Problem

Zirconium lines a warm wall at T_w = 600 K and covers a flat hot filament at T_f = 1600 K. The gap between them is L = 2 cm, and the total pressure is p = 100 Pa. I model the transport by one reaction,

Zr(s) + 4 I(g) = ZrI₄(g),

with assumed constants ΔH° = −800 kJ/mol and ΔS° = −320 J/(mol K), at standard pressure p° = 100000 Pa. The product of total gas concentration and diffusion coefficient is an assumed constant, cD = 10⁻⁴ mol/(m s). Which way does zirconium move, and at what flux?

Premises: the gas is ideal and holds I and ZrI₄ alone; the solid is pure Zr; equilibrium holds at both surfaces; no reaction occurs between them. Transport is steady and planar, at uniform pressure, without thermal diffusion.

Solution

1. Sign of the composition change. I first write the reaction as i A(s) + k B(g) = j C(g), with x the mole fraction of C. The solid has unit activity, so

K = x^j (1 − x)^(−k) (p/p°)^(j−k).

At fixed p, I differentiate ln K and use van 't Hoff's law, d ln K/dT = ΔH°/(RT²):

dx/dT = [ΔH°/(RT²)] / [j/x + k/(1 − x)].

The denominator is positive for 0 < x < 1. Hence x rises with T if ΔH° > 0 and falls if ΔH° < 0, provided that ΔH° keeps its sign between the two temperatures.

2. From composition to direction. I let z run from wall to filament and count fluxes positive along z. Steady reaction at the surfaces requires N_B = −(k/j) N_C. Diffusion plus the net gas flow gives

N_C = −cD dx/dz + x(N_B + N_C),

so

N_C [(1 − x) + (k/j)x] = −cD dx/dz.

The bracket is positive, so C moves from larger to smaller x and carries A with it. Therefore A moves from hot to cold for ΔH° > 0, and from cold to hot for ΔH° < 0. Here ΔH° is negative: zirconium moves from the wall to the filament.

3. End compositions. With i = 1, k = 4, j = 1,

x/(1 − x)⁴ = K (p/p°)³, ln K = −ΔH°/(RT) + ΔS°/R.

Wall: ln K = 160 + (−38.5) = 122.
Filament: ln K = 60.1 + (−38.5) = 21.6.

In each term the units cancel. Solving for x numerically, I get

wall: 1 − x_w = 1.04 × 10⁻¹¹;
filament: x_f = 0.378.

Thus x_w > x_f, as the sign rule requires.

4. Flux. For this reaction the bracket is 1 + 3x. Integrating across the gap,

N_C ∫₀ᴸ dz = cD ∫ dx/(1 + 3x), with x from x_f to x_w,

N_C = [cD/(3L)] ln[(1 + 3x_w)/(1 + 3x_f)].

The prefactor is cD/(3L) = 0.00167 mol/(m² s), and the logarithm is 0.628. Each ZrI₄ carries one Zr, so

N_Zr = N_C = 0.00105 mol/(m² s).

Answer: the model deposits zirconium on the hot filament at this flux and removes it from the warm wall at the same rate.

At a total pressure of 10 Pa the flux rises at lower filament temperatures than at 100 Pa, and at 1000 Pa it rises only at higher ones. The plot shows N_Zr against T_f for these three pressures, with T_w = 600 K, L = 2 cm and cD held fixed. All three curves level off at the same flux once the filament is hot enough.

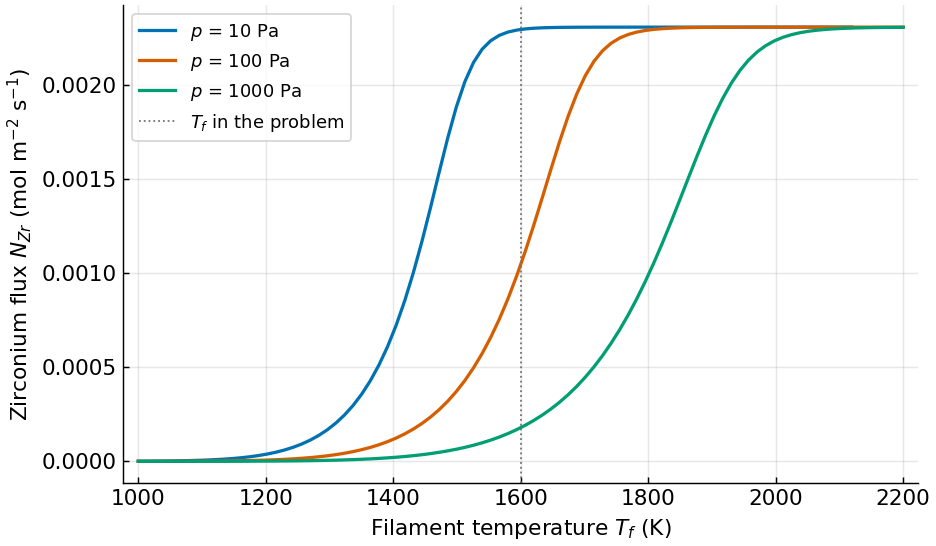

